Dear colleague,

One bound level for methyl, with three ways out of it, is enough to show how the group V hydride sets the carbon content of a layer. I solve that model first, give it a second level to describe AlGaAs, and then compare both with the general balance.

Let growth be steady and isothermal. Group III atoms are incorporated at a rate J per unit area into a crystal with N_III group III sites per unit volume, so the surface advances at the velocity v = J/N_III. For each incorporated group III atom, m methyl groups become bound to the surface. Bound methyls neither block sites nor react with one another. Each is lost by one of three independent first-order processes:

  incorporation, at the rate k_c, which leaves one carbon atom in the crystal for good;
  desorption, at the rate k_d;
  hydrogenation to methane, at the rate k_H p_V.

Here p_V is the partial pressure of the hydride at the surface. A methyl that has left does not return, and there is no other source of carbon. I take m, k_c, k_d and k_H to be independent of p_V and J.

Follow one methyl that is bound at time t = 0. The probability P that it is still bound obeys dP/dt = −KP, with

  K = k_c + k_d + k_H p_V,   (1)

so P = exp(−Kt). The probability that it ends in the crystal is the integral of k_c P from zero to infinity, Y_c = k_c/K. In the same way Y_d = k_d/K and Y_H = k_H p_V/K, and the three add to one. Methyls arrive at the rate mJ, so carbon is buried at the rate mJY_c per unit area. Dividing by v gives its concentration:

  [C] = m N_III k_c/(k_c + k_d + k_H p_V).   (2)

The flux J has cancelled. If you change the V/III ratio through the group III supply at fixed p_V, the carbon level of this model stays where it was.

Two combinations of the constants fix the whole curve:

  [C] = C₀/(1 + p_V/p½),
  C₀ = m N_III k_c/(k_c + k_d),   p½ = (k_c + k_d)/k_H.   (3)

C₀ is the plateau at low pressure, and p½ is the pressure that halves it. A plot of 1/[C] against p_V is a straight line with intercept 1/C₀ and slope 1/(C₀p½). On logarithmic axes the local exponent is

  s = −d ln[C]/d ln p_V = p_V/(p_V + p½) = Y_H.   (4)

The exponent you read from your plot is thus the fraction of methyls that the hydride removes. It is 1/2 at p½, reaches 9/10 at 9p½, and stays below 1 at every finite pressure. Equation (2) can also be written [C] = s · m N_III k_c/(k_H p_V). The law [C] ∝ 1/p_V therefore emerges only when hydrogenation dominates, k_H p_V ≫ k_c + k_d.

Now take AlₓGa₁₋ₓAs grown from trimethylaluminium, trimethylgallium and arsine. Let a methyl be bound either to Ga or to Al, with a fraction x arriving on Al. The two levels share k_c, but each has its own k_d and k_H, and hence its own total rate, K_Ga or K_Al, of the form (1). Methyls hop from Ga to Al at the rate u and back at the rate w, both independent of p_V. The steady numbers per unit area obey

  (K_Ga + u) n_Ga − w n_Al = (1 − x) mJ,
  (K_Al + w) n_Al − u n_Ga = x mJ.

With D = K_Ga K_Al + w K_Ga + u K_Al, the solution is

  n_Ga = mJ [(1 − x)K_Al + w]/D,   n_Al = mJ (xK_Ga + u)/D.

The carbon flux is k_c(n_Ga + n_Al). Writing L = (1 − x)K_Al + xK_Ga and dividing by v, we get

  [C] = m N_III k_c (L + u + w)/D.   (5)

Let q = n_Al/(n_Ga + n_Al) be the share of bound methyls on Al. Because k_c is common, q is also the share of the carbon that comes through Al. Without hopping, q = xK_Ga/L and (5) is a sum of two one-level terms:

  [C] = m N_III k_c [(1 − x)/K_Ga + x/K_Al].   (6)

Differentiating (6) gives s = (1 − q)s_Ga + q s_Al, where s_Ga and s_Al are the exponents (4) of the separate levels. For s to approach 1, hydrogenation has to dominate on the levels that supply the carbon.

For fast hopping, meaning u and w → ∞ at a fixed ratio, q tends to the constant u/(u + w), and

  [C] = m N_III k_c/[(1 − q)K_Ga + qK_Al].   (7)

This is (2) again, with k_d and k_H averaged over the two levels.

For numbers I take T = 950 K and x = 0.3. All other parameters are assumed, so the results are the model's and not those of real AlGaAs. I assume N_III = 2.2 × 10²² cm⁻³, m = 1 and k_c = 0.01 s⁻¹, and on Ga k_d = 1000 s⁻¹ and k_H = 20 s⁻¹ Pa⁻¹. I assume the Al–C bond to be stronger than the Ga–C bond by ΔE = 0.3 eV. This is taken to raise the desorption barrier by ΔE and the hydrogenation barrier by βΔE, with an assumed β = 0.5 and unchanged Arrhenius prefactors. With k_B the Boltzmann constant, the rates on Al are those on Ga multiplied by exp(−ΔE/k_BT) and exp(−βΔE/k_BT): k_d = 25.6 s⁻¹ and k_H = 3.20 s⁻¹ Pa⁻¹. For hopping I assume the equilibrium ratio u/w = [x/(1 − x)] exp(ΔE/k_BT), which makes q = 0.944 in (7).

The constants of (3) are then

  Ga level alone: C₀ = 2.20 × 10¹⁷ cm⁻³, p½ = 50.0 Pa;
  Al level alone: C₀ = 8.59 × 10¹⁸ cm⁻³, p½ = 8.01 Pa;
  alloy with fast hopping: C₀ = 2.73 × 10¹⁸ cm⁻³, p½ = 19.4 Pa.

The table gives [C] in cm⁻³, with the exponent s in parentheses.

  p_V (Pa) | Ga level alone | Al level alone | alloy, no hopping | alloy, fast hopping
  5 | 2.00 × 10¹⁷ (0.09) | 5.28 × 10¹⁸ (0.38) | 1.73 × 10¹⁸ (0.36) | 2.17 × 10¹⁸ (0.20)
  20 | 1.57 × 10¹⁷ (0.29) | 2.45 × 10¹⁸ (0.71) | 8.46 × 10¹⁷ (0.66) | 1.35 × 10¹⁸ (0.51)
  100 | 7.33 × 10¹⁶ (0.67) | 6.36 × 10¹⁷ (0.93) | 2.42 × 10¹⁷ (0.87) | 4.44 × 10¹⁷ (0.84)
  500 | 2.00 × 10¹⁶ (0.91) | 1.35 × 10¹⁷ (0.98) | 5.46 × 10¹⁶ (0.96) | 1.02 × 10¹⁷ (0.96)

The stronger bond raises the carbon yield of a methyl by the factor K_Ga/K_Al, which goes from 39.0 at low pressure to 6.25 at high pressure. It also brings the inverse law in earlier, because in this model it slows desorption more than hydrogenation: s reaches 9/10 at 72.0 Pa on Al and at 450 Pa on Ga.

Compared with the separate levels, the alloy takes up less carbon than Al alone and more than Ga alone, as the logarithmic plot of [C] against p_V shows for T = 950 K and x = 0.3. Every curve turns from a plateau to the law [C] ∝ 1/p_V, the Al level around p½ = 8.01 Pa and the Ga level around 50.0 Pa. The two limits of the alloy start from practically the same plateau but part as the pressure rises, and at 500 Pa fast hopping leaves 1.9 times as much carbon as no hopping.

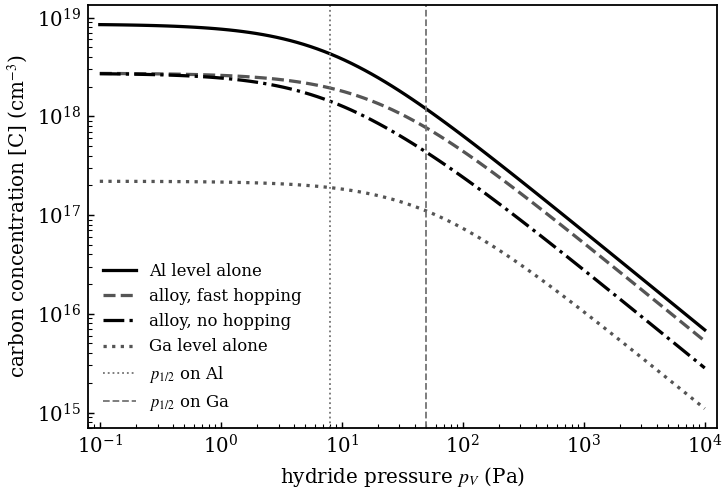

For the general statement, allow any number of levels i, each with its own three rate constants, and any hopping among them. When the steady balances are added, every hop cancels, since it is a loss for one level and a gain for another. What remains is

  mJ = Σᵢ (k_c,i + k_d,i + k_H,i p_V) nᵢ.

The carbon flux is Σᵢ k_c,i nᵢ. Dividing it by v and eliminating J gives

  [C] = m N_III ⟨k_c⟩/(⟨k_c⟩ + ⟨k_d⟩ + ⟨k_H⟩ p_V),   (8)

where ⟨k⟩ = Σᵢ kᵢnᵢ/Σᵢ nᵢ. The one-level formula thus keeps its form, with rates averaged over the bound methyls. Its consequences (3) and (4) carry over when these averages are independent of p_V, as they are in (7).

In the alloy without hopping the averages move with the pressure, because q falls from 0.944 at low pressure to 0.728 at high pressure. The hydrogenated fraction of all methyls is Y_H = (1 − x)s_Ga + x s_Al, so that

  s − Y_H = (q − x)(s_Al − s_Ga).

At 20 Pa you would read s = 0.66 while the hydride removes a fraction 0.41 of the methyls. The same drift bends the reciprocal plot. Differentiating the inverse of (6) twice gives

  d²(1/[C])/dp_V² = −2x(1 − x) [k_H,Ga k_H,Al (p½,Ga − p½,Al)]²/(m N_III k_c L³).   (9)

For 0 < x < 1 this is negative unless the two half-pressures coincide. If they differ, your plot of 1/[C] against p_V at fixed temperature and composition separates the two limits of the model: it is straight when the methyls hop fast between Ga and Al, and it bends downward when each stays on the atom where it arrived.